Origin invariance in Raman optical activity when α is not symmetric

The invariants of Raman optical activity (ROA) are independent of the origin if the polarisability α is real and symmetric. The assumption dropped here is the symmetry.

1. Tensors and shift laws

Premises: SI units; repeated Cartesian indices a, b, g, d are summed; the molecule is neutral, spin is left out, eigenfunctions are real, and there is no damping. Light of angular frequency ω drives a transition 0 → f of frequency Ω and leaves at ω_s = ω − Ω. For charges Q at positions r,

μ = Σ Q r,   m = ½ Σ Q r × dr/dt,   Θ_ab = ½ Σ Q (3 r_a r_b − r² δ_ab).

With ω_jn = (E_j − E_n)/ħ and a complete set of eigenstates n, define

T[X, Y] = (1/ħ) Σ_n { X_fn Y_n0/(ω_n0 − ω) + Y_fn X_n0/(ω_nf + ω) }.   (1)

Y belongs to the incident photon, X to the scattered one. The tensors

α_ab = T[μ_a, μ_b],   G′_ab = i T[μ_a, m_b],   A_a,bg = T[μ_a, Θ_bg]

are real. Move the origin from O to O + R, so that r → r − R. A δ before a quantity denotes its change, called its drift. The dipole μ is unchanged, and

δm = −½ R × dμ/dt,   δΘ_bg = −(3/2)(R_b μ_g + R_g μ_b) + (R·μ) δ_bg.

Insert (dμ/dt)_jn = iω_jn μ_jn in (1) and split each transition frequency into its denominator and a photon frequency. The parts without a denominator sum to the commutator of two dipole components, which is zero. Hence

T[μ_a, dμ_b/dt] = iω α_ab,   T[dμ_a/dt, μ_b] = −iω_s α_ab,   (2)

and the shift laws follow:

δG′_ab = (ω/2) ε_bgd R_g α_ad,   (3a)
δA_a,bg = −(3/2)(R_b α_ag + R_g α_ab) + R_d α_ad δ_bg.   (3b)

No symmetry of α has been used so far.

2. Where the symmetry enters

Put ᾱ = α_aa/3 and Ḡ′ = G′_aa/3. The three invariants are ᾱḠ′ and

β(G′)² = (3 α_ab G′_ab − α_aa G′_bb)/2,   β(A)² = (ω/2) α_ab ε_agd A_g,db.

For unsymmetric α, keep the index order as written. Split α into a symmetric part S and an axial vector v:

α_ab = S_ab + ε_abg v_g,   so that   ε_agd α_gd = 2v_a   and   v_a α_ab = v_a S_ab.

In α_ab δG′_ab the product α_ab α_ad is symmetric in b and d, so its contraction with ε_bgd vanishes for any α. The trace survives: δG′_aa = −ω R·v.

Contracted with α_ab ε_agd as in β(A)², the three terms of (3b) give in turn 0, −3 v·S·R and −2 v·S·R. Therefore

δ(ᾱḠ′) = −(ω/3) ᾱ R·v,
δβ(G′)² = (3ω/2) ᾱ R·v,   (4)
δβ(A)² = −(5ω/2) v·S·R.

The symmetry enters at this last step: v = 0 makes each drift zero. For Rayleigh scattering, f = 0, equation (1) gives v = 0. For a Raman transition v has to be calculated.

3. The antisymmetric part to first order

Take excited electronic states p, q with frequencies ω_p, ω_q above the ground state. Their transition dipoles t_p to the ground state are real and constant, and all other dipole elements are zero. The commutator of two dipole components then has no element within the electronic ground state, so (2) holds.

One harmonic mode has frequency Ω in every state, and f carries one quantum. Its coordinate x is scaled to ⟨1|x|0⟩ = 1. It couples the excited states through V_pq = ħλ_pq x, with λ_pq real and symmetric.

Expand each resolvent in (1) to first order in V. This inserts −V between two unperturbed denominators.

First term of (1): the path runs through q with no quantum, then p with one quantum. The denominators are ω_q − ω and ω_p − ω_s.

Second term: the path runs through p with no quantum, then q with one quantum. The denominators are ω_p + ω_s and ω_q + ω.

Together,

α_ab = −(1/ħ) Σ_pq λ_pq F_pq t_pa t_qb,

F_pq = 1/[(ω_p − ω_s)(ω_q − ω)] + 1/[(ω_p + ω_s)(ω_q + ω)]
     = 2(ω_p ω_q + ωω_s)/[(ω_p² − ω_s²)(ω_q² − ω²)].   (5)

Terms with p = q are symmetric. A pair 1, 2 contributes

v = −(λ₁₂/2ħ)(F₁₂ − F₂₁) t₁ × t₂.

Measure its asymmetry by η = (F₁₂ − F₂₁)/(F₁₂ + F₂₁). The common numerator in (5) cancels, and ω_s² ≈ ω² − 2ωΩ gives

η ≈ Ωω (ω₁² − ω₂²)/[(ω₁² − ω²)(ω₂² − ω²)].   (6)

The premises are Ω ≪ ω and Ω, |λ_pq| ≪ ω_p − ω. The first correction is thus linear in the Raman shift. In this model it requires the mode to mix two states of different energy whose transition dipoles are not parallel.

4. The full intensity does not drift

The incident wave e exp(ik·r − iωt), with k·e = 0, couples through

Y = μ·e + m·(k × e)/ω + (i/3) k_b e_g Θ_bg.

X is the adjoint of the same expression with k_s, e_s and ω_s. Keep the amplitude M = T[X, Y] to first order in the wave vectors, and call its pure dipole part M₀.

By (2), dμ/dt may be replaced by iωμ in Y and by −iω_s μ in X. The terms in (R·e)(k·μ) from m and Θ then cancel, leaving

δY = −i(k·R) μ·e,   δX = +i(k_s·R) μ·e_s*.

So δM = i[(k_s − k)·R] M₀ is a change of phase, and δ|M|² = 2 Re(M₀* δM) = 0 for any v. The drift of a formula built from the three invariants is therefore cancelled by the terms that the formula omits. It measures how much that formula depends on an arbitrary choice.

5. Size for a model of trans-2,3-dimethyloxirane

Consider backscattering from an isotropic sample, with circular incident light and no analyser. Right-circular light has k × e = i|k|e. For symmetric α and ω_s = ω, the Barron–Buckingham circular intensity difference is

Δ = (I_R − I_L)/(I_R + I_L) = 24[β(G′)² + β(A)²/3]/(cD),

where D = 45ᾱ² + 7β(α)² and β(α)² = (3 S_ab S_ab − S_aa S_bb)/2. D is independent of the origin. Inserting (4),

δΔ = (ω/c)(36 ᾱ R·v − 20 v·S·R)/D.   (7)

Represent the molecule by an assumed model with C₂ symmetry about z and a totally symmetric mode. States 1 and 2, of species B, have dipoles in the xy plane at a mutual angle θ. State 3, of species A, has its dipole along z. All three dipoles have length t. The couplings are λ₁₂ = λ₂₁ = λ and λ₃₃ = ±λ, the rest zero.

Let the x axis bisect t₁ and t₂, and let z point along t₁ × t₂. Then (5) gives

S = C diag(cos θ + 1, cos θ − 1, ρ),   v = Cη sin θ ẑ,

with C = −λt²(F₁₂ + F₂₁)/2ħ and ρ = ±2F₃₃/(F₁₂ + F₂₁). Equation (7) becomes

δΔ = (ωR_z/c) η sin θ (24 cos θ − 8ρ)/[5(2 cos θ + ρ)² + 21 + 7(cos θ − ρ)²].   (8)

Both λ and t cancel. The drift depends on R through R_z alone. C₂ symmetry singles out no point on the axis, so placing the origin on the axis does not remove the ambiguity.

At 514.5 nm the photon energy is 2.41 eV. The assumed parameters are:

ħω₁ = 7 eV, ħω₂ = 9 eV, ħω₃ = 8 eV;
cos θ = 0.7;
vibrational wavenumber 1000 cm⁻¹;
origin shift R_z = 0.1 nm.

The results below belong to this model and are not data on the molecule.

Equation (6) gives η = −0.00294, and ωR_z/c = 0.00122. To first order in Ω, ρ is taken at Ω = 0, where ρ = ±0.973. From (4) and (8):

Quantity | λ₃₃ = +λ | λ₃₃ = −λ
δ(ᾱḠ′)/(cD) | 1.36 × 10⁻⁸ | 2.93 × 10⁻⁹
δβ(G′)²/(cD) | −6.13 × 10⁻⁸ | −1.32 × 10⁻⁸
δβ(A)²/(cD) | 1.26 × 10⁻⁷ | −1.50 × 10⁻⁷
δΔ | −4.66 × 10⁻⁷ | −1.52 × 10⁻⁶
δΔ with η and ρ unexpanded in Ω | −4.49 × 10⁻⁷ | −1.47 × 10⁻⁶

The magnetic and quadrupole drifts oppose each other for λ₃₃ = +λ and add for λ₃₃ = −λ.

The model leaves G′ and A at O free, and with them Δ. Against an assumed |Δ| = 0.0001, the first-order drift is 0.47 % and 1.5 % in the two cases. Since (4) is linear in R, the drift equals this |Δ| when the origin is moved along the axis by 21 nm and 6.6 nm, respectively.

Equation (8) also gives the drift at other incident wavelengths, and the figure shows |δΔ| for both signs of λ₃₃, with R_z = 0.1 nm, cos θ = 0.7, the vibrational wavenumber 1000 cm⁻¹ and the three excitation energies held fixed. The drift is small against the assumed |Δ| in the visible but rises steeply towards it in the ultraviolet, where ωR_z/c is larger and η grows as ω approaches ω₁. The first-order curves lie slightly above those with η and ρ unexpanded in Ω, and the gap widens at the shortest wavelengths, where the premise Ω ≪ ω₁ − ω weakens.

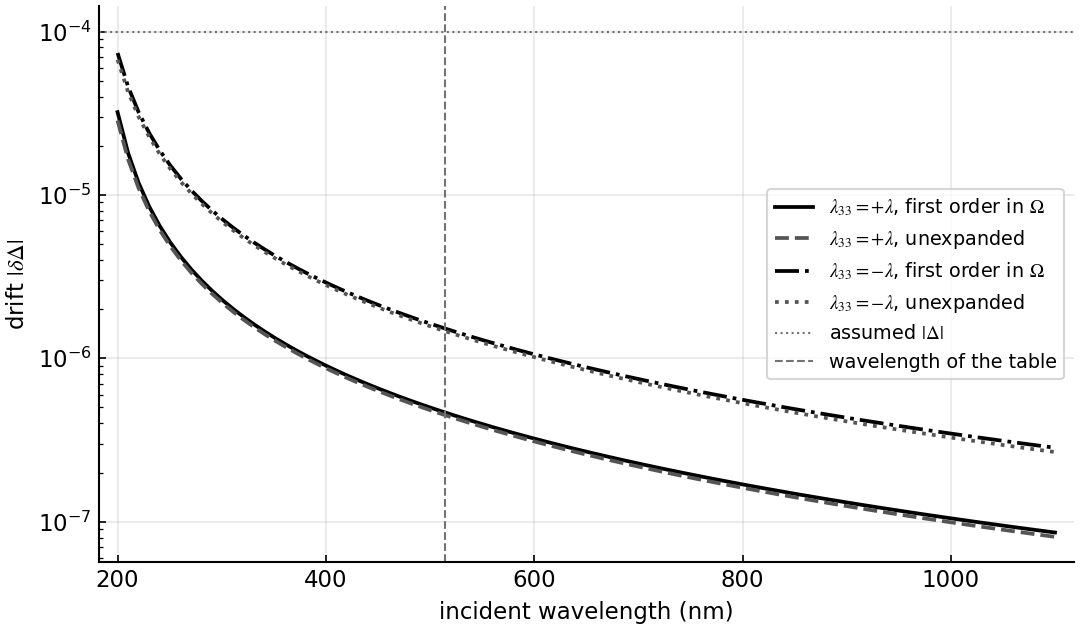

